# Reading a figure with a hidden parameter

Sound speeds in a single crystal give its elastic constants. Positron experiments on heated samples can give the energy needed to form a vacancy. This figure connects the two for a model fcc metal with nearest-neighbour forces.

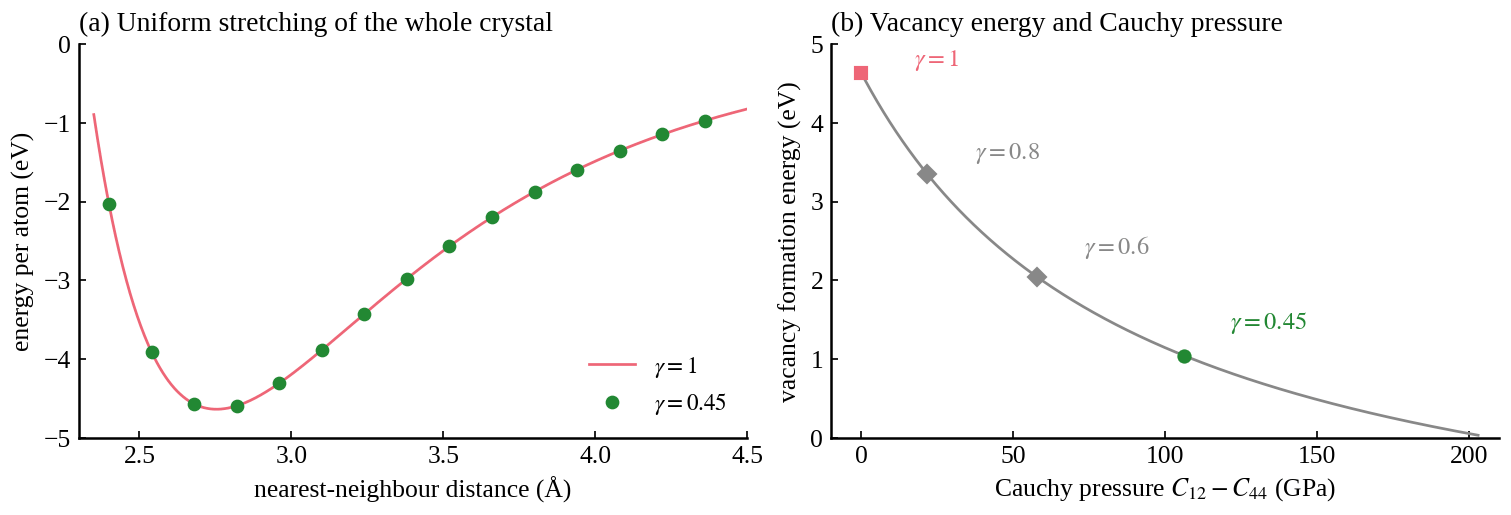

**1. Find what is held fixed.** In panel (a), the green dots lie on the salmon line. Both versions of the metal therefore have the same bond length, cohesive energy and bulk modulus. The whole family in panel (b) shares this energy curve.

**2. Find what varies.** The parameter $\gamma$ has no axis; it runs along the grey curve. It sets how attraction grows with $\rho$, the summed contributions of an atom's neighbours: the attractive energy is proportional to $\rho^{\gamma}$. At $\gamma=1$ every bond counts separately. Below 1, an atom that loses a neighbour holds the remaining ones more strongly.

**3. Find an anchor.** Compare the height of the salmon square in (b) with the depth of the well in (a). They match. To make a vacancy, an atom is taken out and put back at a bulk-like site, so only its 12 former neighbours change energy. With separate bonds, each loses one twelfth of its binding, which adds up to the cohesive energy of one atom.

**4. Test another point.** At the well's minimum, repulsion costs 2.0 eV per atom. Adding this to the well depth gives an attraction of about $4.6+2.0=6.6$ eV. For $\gamma=0.45$, the 12 neighbours together lose this fraction of it:

$$12\left[1-\left(\tfrac{11}{12}\right)^{0.45}\right]\approx 0.46$$

That costs $0.46\times 6.6\approx 3.0$ eV, while 2.0 eV of repulsion is released. Check the difference against the green dot in (b).

**5. Ask why the horizontal axis responds too.** Pair forces alone give $C_{12}=C_{44}$ in this crystal at zero pressure. The bending of $\rho^{\gamma}$ adds stiffness only when a strain changes $\rho$ to first order. Stretching along a cube axis does so; the shear measured by $C_{44}$ does not. Bending therefore raises $C_{12}-C_{44}$, and the same bending makes a lost neighbour cheaper.

**6. Convert, with an error bar.** Suppose ultrasound gave 80 GPa for a member of this family. Go up to the grey curve, then left: about 1.5 eV. An uncertainty of 10 GPa there shifts the answer by roughly 0.2 eV. Near the salmon square, the same 10 GPa shifts it about three times as much, because the curve is steeper.

The conversion belongs to this one energy curve, and to vacancies whose neighbours stay in place. A metal with a different well in (a) needs its own grey curve.

Cost: the run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
